# Pseudorotation and tangential modes of $E\otimes(e+e)$: limits and scaling

## Model and dimensionless groups

I model a trigonal point defect in a semiconductor as a defect molecule: an orbital doublet coupled linearly to two harmonic $e$ vibrations, without quadratic or spin–orbit coupling. In mass-weighted coordinates $\mathbf Q_i=(Q_{i\theta},Q_{i\epsilon})$, with Pauli matrices acting on the doublet,

$$H=\frac12\sum_{i=1}^{2}\left(\mathbf P_i^2+\omega_i^2\mathbf Q_i^2\right)+F_\theta\sigma_z+F_\epsilon\sigma_x,\qquad \mathbf F=\sum_iV_i\mathbf Q_i .$$

I take $V_i>0$ and $\omega_2>\omega_1$, and define $E_i=V_i^2/2\omega_i^2$ and $E_{\rm JT}=E_1+E_2$. Measuring $\mathbf Q_i$ in units of $\sqrt{\hbar/\omega_i}$ leaves four energies: the quanta $\hbar\omega_i$ and the couplings $\sqrt{2E_i\hbar\omega_i}$. Three ratios therefore fix the spectrum in units of $\hbar\omega_1$:

$$g=\frac{E_{\rm JT}}{\hbar\omega_1},\qquad r=\frac{\omega_2}{\omega_1},\qquad p=\frac{E_2}{E_{\rm JT}} .$$

With $L$ the total vibrational angular momentum, $L+\hbar\sigma_y/2$ commutes with $H$. Its eigenvalues $\hbar j$ supply a fourth parameter, the half-odd number $j$.

Unless I state otherwise, I take large $g$ at fixed $r$, $p$ and $j$, and confine the motion to the lower adiabatic sheet.

## The trough and its vibrations

The lower sheet is $U=\frac12\sum_i\omega_i^2\mathbf Q_i^2-|\mathbf F|$. Since $|\mathbf F|$ is the largest value of $\mathbf n\cdot\mathbf F$ over unit vectors $\mathbf n$, completing the square puts the minima on a ring, the trough:

$$\mathbf Q_i=\rho_i\mathbf n,\qquad \rho_i=V_i/\omega_i^2 .$$

There $U=-E_{\rm JT}$, $|\mathbf F|=2E_{\rm JT}$, and the gap to the upper sheet is $4E_{\rm JT}$.

For displacements $x_i$ along $\mathbf n$ and $y_i$ across it, expansion to second order gives

$$U=-E_{\rm JT}+\frac12\sum_i\omega_i^2\left(x_i^2+y_i^2\right)-\frac{\left(\sum_iV_iy_i\right)^2}{4E_{\rm JT}} .$$

The last term contains no $x_i$, so the radial frequencies stay at $\omega_1$ and $\omega_2$. A tangential mode of frequency $\Omega$ obeys $(\omega_i^2-\Omega^2)y_i=V_i\sum_kV_ky_k/2E_{\rm JT}$. Solving for $y_i$, multiplying by $V_i$ and summing, I obtain

$$\sum_i\frac{V_i^2}{\omega_i^2-\Omega^2}=\sum_i\frac{V_i^2}{\omega_i^2}.$$

The root $\Omega=0$ has $y_i\propto\rho_i$. It turns both distortions together and is the pseudorotation. Subtracting the right side from the left and dividing by $2\Omega^2$ leaves $\sum_iE_i/(\omega_i^2-\Omega^2)=0$. From here on $\Omega$ denotes the root of this equation:

$$\Omega^2=\frac{E_1\omega_2^2+E_2\omega_1^2}{E_{\rm JT}}=s\,\omega_2^2,\qquad s=1-p+\frac{p}{r^2}.$$

As a weighted mean, $\Omega^2$ lies between $\omega_1^2$ and $\omega_2^2$, and it is independent of $g$.

## The rotor

Motion along the ring has the moment of inertia $I=\sum_i\rho_i^2=2\sum_iE_i/\omega_i^2$. I change to the orthonormal combinations

$$\mathbf X=\frac{\rho_1\mathbf Q_1+\rho_2\mathbf Q_2}{\sqrt I},\qquad \mathbf Y=\frac{\rho_2\mathbf Q_1-\rho_1\mathbf Q_2}{\sqrt I},$$

for which $X^2=I$ and $\mathbf Y=0$ on the ring. With $\chi$ the polar angle of $\mathbf F$, the lower electronic state $(-\sin\frac\chi2,\cos\frac\chi2)$ changes sign in one turn. The nuclear factor must change sign too, so it carries the half-odd angular momentum $\hbar j$.

If $\ell$ is the angular momentum of $\mathbf Y$, the rotational energy of $\mathbf X$ is $(\hbar j-\ell)^2/2X^2$. Vibrational amplitudes relative to $\sqrt I$ scale as $g^{-1/2}$, so at leading order I set $X^2=I$. The vibrational ground state is real and nondegenerate, which gives $\langle\ell\rangle=0$. Through order $1/g$ its rotor levels are

$$\mathcal E_j=-E_{\rm JT}+\frac\hbar2(\omega_1+\omega_2+\Omega)+C+Bj^2,$$

$$B=\frac{\hbar^2}{2I}=\frac{\hbar^2}{4\sum_iE_i/\omega_i^2}=\frac{\hbar\omega_1}{4gs}.$$

Here $C$ collects the terms of order $1/g$ that do not contain $j$. It cancels in the first spacing, $\Delta=\mathcal E_{3/2}-\mathcal E_{1/2}=2B$. Eliminating $s$ shows that $B\Omega^2=(\hbar\omega_1\omega_2)^2/4E_{\rm JT}$, however the coupling is shared.

## Limits in $p$ and $r$

With $B_i=(\hbar\omega_i)^2/4E_{\rm JT}$, expanding $\Omega=\omega_2\sqrt s$ and $B=B_1/s$ gives the leading corrections:

| Limit | $\Omega$ | $B$ |
|---|---|---|
| $p\to0$ | $\omega_2\left[1-\frac p2(1-r^{-2})\right]$ | $B_1\left[1+p(1-r^{-2})\right]$ |
| $p\to1$ | $\omega_1\left[1+\frac{1-p}{2}(r^2-1)\right]$ | $B_2\left[1-(1-p)(r^2-1)\right]$ |
| $r\to1$ | $\omega_1\left[1+(1-p)(r-1)\right]$ | $B_1\left[1+2p(r-1)\right]$ |
| $r\to\infty$ | $\omega_2\sqrt{1-p}\left[1+\frac{p}{2(1-p)r^2}\right]$ | $\frac{B_1}{1-p}\left[1-\frac{p}{(1-p)r^2}\right]$ |

At either end of the range of $p$, the coupled mode sets the rotor and the other supplies the tangential frequency. I place the crossover at equal shares of the inertia, $\rho_1=\rho_2$:

$$p_c=\frac{r^2}{1+r^2},\qquad\text{or}\qquad r_c=\sqrt{\frac{p}{1-p}}\quad\text{for }p>\tfrac12 .$$

For large $r$, the hard mode thus dominates the inertia within a window of width $1-p_c\simeq r^{-2}$.

**Nearly equal frequencies at fixed $g$.** At $r=1$ the vector $\mathbf F$ is proportional to $\mathbf X$, so $\mathbf Y$ is a free oscillator with conserved $\ell=\hbar l$. The rotor term becomes $B(j-l)^2$ and splits the one-quantum states $l=\pm1$ by $4B|j|$. This Coriolis splitting matches the detuning $\hbar(\omega_2-\omega_1)$ at $r-1\simeq|j|/g$. 

**A fast second mode at fixed $g$.** The quantum $\hbar\omega_2$ reaches the gap at $r=4g$. For $r\gg4g$ I treat the hard mode as a perturbation on the doublet. Each of its two components admixes a one-quantum state of weight $\lambda=E_2/\hbar\omega_2$, with electronic factor $\sigma_z$ or $\sigma_x$.

Because $\sigma_z\sigma_z\sigma_z+\sigma_x\sigma_z\sigma_x=0$, the admixed states add nothing to the matrix elements of $\sigma_z$. Normalisation then leaves the reduction factor $1-2\lambda$, and the same holds for $\sigma_x$. The soft mode feels the coupling $(1-2\lambda)V_1$, so for $E_1\gg\hbar\omega_1$

$$B\simeq\frac{(\hbar\omega_1)^2}{4E_1}(1+4\lambda).$$

The leading term agrees with the last row of the table, while the correction has the opposite sign and scales as $1/r$.

## Small and large $g$

For $g\to0$ at fixed $r>1$, I keep both electronic states and use second-order perturbation theory with circular vibrational quanta. The coupling flips $\sigma_y$ and creates the $n$th quantum of a given sense in mode $i$ with amplitude $\sqrt{2nE_i\hbar\omega_i}$.

The $j=1/2$ ground state has no quanta and shifts by $-2E_1-2E_2$. The lowest $j=3/2$ state has one quantum in mode 1, which conservation of $j$ forbids it to lose. Creating a second doubles the squared amplitude, so this state shifts by $-4E_1-2E_2$. The two regimes are

$$\frac{\Delta}{\hbar\omega_1}\simeq\begin{cases}1-2(1-p)g, & g\to0,\\ 1/(2gs), & g\to\infty .\end{cases}$$

Their leading terms meet at $g_c=s^{-1}/2$. This crossover moves from $1/2$ at $p=0$ to $r^2/2$ at $p=1$.

## Small and large $j$

To follow the stretching of the ring, I treat the nuclei classically on the lower sheet, with angular momentum $\hbar j>0$. Steady rotation at angular velocity $\nu<\omega_1$ balances the forces at radii $V_i/(\omega_i^2-\nu^2)$, so

$$\hbar j=\nu\sum_i\frac{V_i^2}{(\omega_i^2-\nu^2)^2},\qquad \mathcal E=\sum_i\frac{V_i^2(3\nu^2-\omega_i^2)}{2(\omega_i^2-\nu^2)^2}.$$

With $K=\sum_iV_i^2/\omega_i^6$, small $\nu$ gives $\hbar j\simeq I\nu+2\nu^3K$ and $\mathcal E\simeq-E_{\rm JT}+\frac12I\nu^2+\frac32K\nu^4$. Eliminating $\nu$, I find the centrifugal correction and its crossover scale:

$$\mathcal E+E_{\rm JT}\simeq Bj^2\left(1-\frac{j^2}{j_c^2}\right),\qquad j_c=\frac1\hbar\sqrt{\frac{I^3}{K}}=\frac{2gs^{3/2}}{\sqrt{1-p+p/r^4}} .$$

For $j\to\infty$, the difference $\delta=\omega_1^2-\nu^2$ tends to zero. Then $\hbar j\simeq\omega_1V_1^2/\delta^2$ and $\hbar\omega_1j-\mathcal E\simeq V_1^2/\delta$, hence

$$\mathcal E\simeq\hbar\omega_1j-\sqrt{2E_1\hbar\omega_1j}.$$

The quadratic ladder turns into a linear one whose spacing tends to the soft quantum.

## Numbers for the model defect

I assume $\hbar\omega_1=30$ meV, $\hbar\omega_2=80$ meV, $E_1=200$ meV and $E_2=400$ meV. These give $s=0.427$ and the following position relative to the crossovers:

| Parameter | Value | Crossover |
|---|---|---|
| $g$ | 20 | $g_c=1.17$ |
| $p$ | 0.667 | $p_c=0.877$ |
| $r$ | 2.67 | $r_c=1.41$ and $4g=80$ |
| $r-1$ | 1.67 | $j/g=0.0250$ at $j=1/2$ |
| $j$ | $1/2,\ 3/2,\dots$ | $j_c=19.0$ |

The model lies on the strong-coupling side, with $\hbar\omega_2$ below the gap and the detuning above the Coriolis scale of the lowest $j$. Its tangential quantum is $\hbar\Omega=52.3$ meV, its rotor constant is $B=0.878$ meV, and its first spacing is $\Delta=1.76$ meV.

The soft mode supplies 33.3% of $E_{\rm JT}$ and 78.0% of the inertia. Since $r_c<r<4g$, I compare with the large-$r$ row of the table of limits, which gives $\hbar\Omega\simeq52.7$ meV and $B\simeq0.809$ meV.

At $j=5.5$ the rigid rotor lies $Bj^2=26.6$ meV above the bottom of the trough. The centrifugal correction lowers this to 24.3 meV, closer to the 24.7 meV that I obtain by solving the steady-rotation equations without expansion.

The energy $\mathcal E+E_{\rm JT}$ above the bottom of the trough is plotted in all three forms against $j$, treated as continuous, at $g=20$, $r=2.67$ and $p=0.667$. As the ring stretches, the unexpanded result falls increasingly below the rigid rotor. The centrifugal correction follows it only for $j$ well below $j_c=19.0$: the corrected curve turns over at $j_c/\sqrt2$ and vanishes at $j_c$, while the unexpanded energy keeps rising.

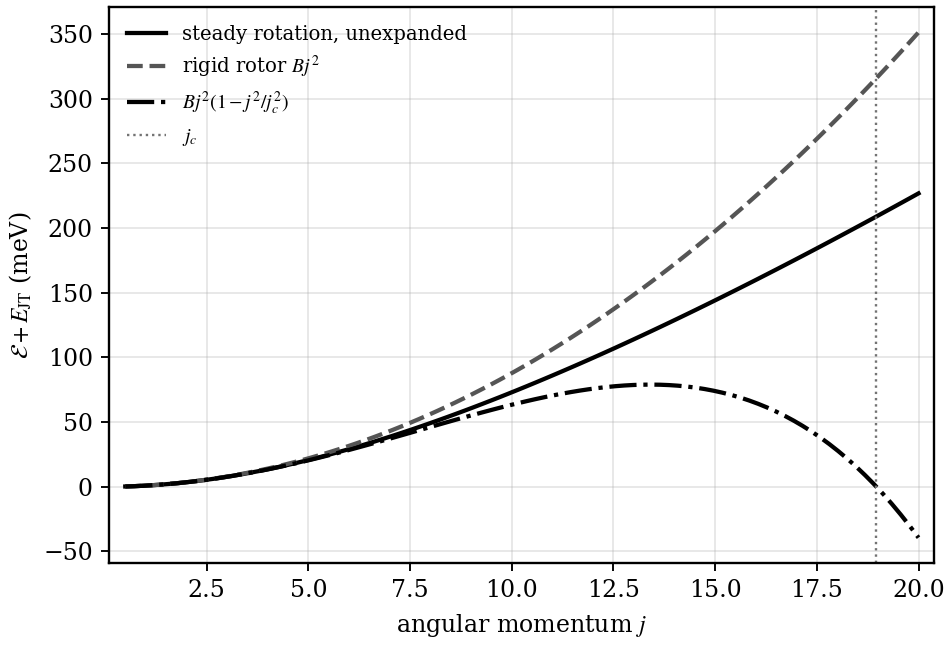

